Appendix. Parameters of a buckled Si(100) dimer from its gap, flip barrier and tilt

Data

Four values, made for this exercise and rounded as data are, stand for a calculation on one dimer of clean Si(100). The errors are independent standard deviations.

Level gap at equilibrium: G = 1.20 ± 0.05 eV
Barrier for flipping the tilt: B = 0.14 ± 0.02 eV
Equilibrium tilt: θ₀ = 18° ± 1°
Level gap with the dimer held symmetric: G₀ = 0.66 ± 0.05 eV

The first three are to fix the parameters of a two-orbital model. The fourth is held back as a test.

Model and buckling threshold

Each atom of the dimer carries one dangling-bond orbital. The two orbitals are orthonormal, are joined by a π coupling t, and hold two non-interacting electrons in the ground state. The tilt θ of the dimer axis against the surface plane is a classical coordinate, in radians in all formulas. It shifts the orbital energies by ∓λθ and costs the elastic energy Kθ²/2. The parameters t, λ and K are positive constants, and coupling to other dimers is left out. All results hold under these premises, and the inferred values are the model's.

The one-electron Hamiltonian has the elements

H₁₁ = −λθ,  H₂₂ = +λθ,  H₁₂ = H₂₁ = −t.

It is traceless and its square is ε² times the unit matrix, with ε = √(t² + λ²θ²), so its levels are ±ε. With both electrons in the lower level, the total energy and its slope are

E(θ) = −2ε + Kθ²/2,
dE/dθ = Kθ(1 − S/ε),  S = 2λ²/K.  (1)

For θ ≠ 0 we have ε > t. If S ≤ t, the bracket is therefore positive and the symmetric dimer is the minimum. If S > t, the curvature K(1 − S/t) at θ = 0 is negative and the dimer buckles. The minima then lie at ±θ₀, where ε = S:

λθ₀ = √(S² − t²),  G = 2S.  (2)

The elastic energy there is Kθ₀²/2 = (S² − t²)/S. A flip from θ₀ to −θ₀ crosses the maximum at θ = 0, so

B = E(0) − E(θ₀) = −2t + 2S − (S² − t²)/S = (S − t)²/S.  (3)

The projector on the lower level is (1 − H/ε)/2. Twice its diagonal elements are the orbital occupations, 1 ± λθ/ε. At θ₀ they equal 1 ± q, with the charge transfer q = √(1 − t²/S²).

Inversion

Equation (2) gives S = G/2. Equation (3) has the roots t = S ± √(BS), and the upper one contradicts S > t. With r = √(2B/G),

t = S(1 − r),  q = √[r(2 − r)],
λ = Sq/θ₀,  K = 2Sq²/θ₀².  (4)

A buckled solution with t > 0 exists for 0 < B < G/2 and is unique. The data meet this condition, with r = 0.483.

Propagation of errors

We work to first order in the relative errors g = δG/G, b = δB/B and u = δθ₀/θ₀. Then δS/S = g and δr/r = (b − g)/2. Logarithmic differentiation of (4) gives

δt/t = (1 + a)g − ab,
δ(S/t)/(S/t) = a(b − g),
δq/q = c(b − g),
δλ/λ = (1 − c)g + cb − u,
δK/K = (1 − 2c)g + 2cb − 2u,  (5)

where a = r/[2(1 − r)] = 0.467 and c = (1 − r)/[2(2 − r)] = 0.170.

The relative standard deviations of G, B and θ₀ are s₁ = 4.2 %, s₂ = 14.3 % and s₃ = 5.6 %. Because the errors are independent, a quantity with relative error p₁g + p₂b + p₃u has the relative variance Σ pᵢ²sᵢ². Two quantities with coefficients pᵢ and pᵢ′ have the relative covariance Σ pᵢpᵢ′sᵢ². Equations (4) and (5) yield

S = 0.600 ± 0.025 eV
t = 0.310 ± 0.028 eV
λ = 1.63 ± 0.11 eV/rad
K = 8.9 ± 1.1 eV/rad²
S/t = 1.93 ± 0.13
q = 0.856 ± 0.022

The tilt drops out of S, t and q, but it supplies 80 % of the variance of K. Of the three data, the tilt is thus the one to improve for a better stiffness.

The linearisation can be checked on B, the datum with the largest relative error. Raising and lowering B by one standard deviation in (4) lowers t by 20.0 meV and raises it by 21.5 meV, respectively. Equation (5) gives 20.7 meV for both.

The errors of λ and K are linked. Their relative covariance is

(1 − c)(1 − 2c)s₁² + 2c²s₂² + 2s₃²,

which corresponds to a correlation coefficient of 0.96. In δS/S = 2δλ/λ − δK/K the terms in b and u cancel and g remains. Recomputing S from λ and K as if they were independent would give it an error of 18.7 % instead of 4.2 %. The covariance must therefore be carried along when λ and K are used in the threshold condition.

Test with the fourth datum

Any data with 0 < B < G/2 return S/t = 1/(1 − r) > 1, so finding the dimer above threshold does not test the model. The gap of the symmetric dimer does, because (4) predicts it without a further parameter:

2t = G − √(2BG) = 0.620 ± 0.056 eV.

The error of G₀ is independent of this prediction, so the variances add, and G₀ − 2t = 0.040 ± 0.075 eV. The difference is 0.53 standard deviations, and the four data are consistent with one set of t, λ and K.

The plot compares the held-back gap G₀ with the prediction 2t = G − √(2BG), drawn against the barrier for G = 1.20 eV and for G raised and lowered by 0.05 eV. The three points, placed at the datum B = 0.14 eV, mark G₀ and the values one standard deviation above and below it. The predicted gap falls as the barrier grows, and at this barrier the central curve passes within one standard deviation of G₀.

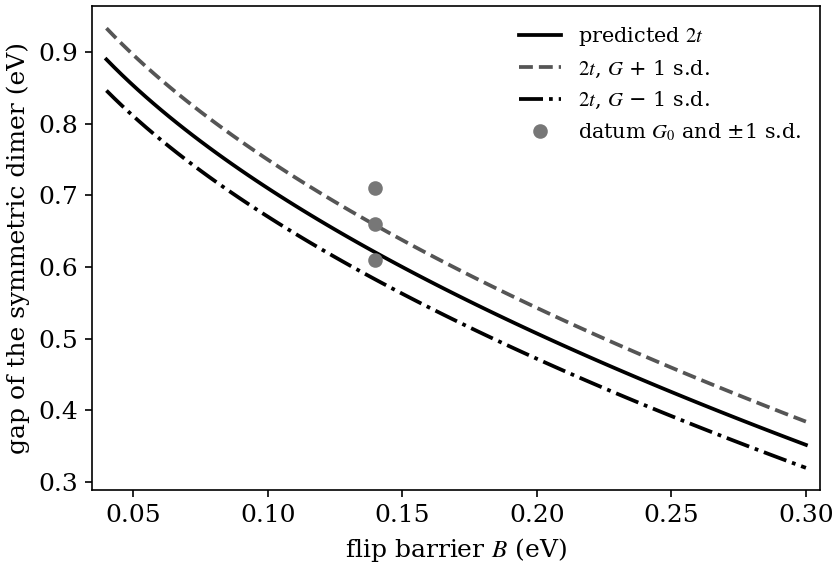

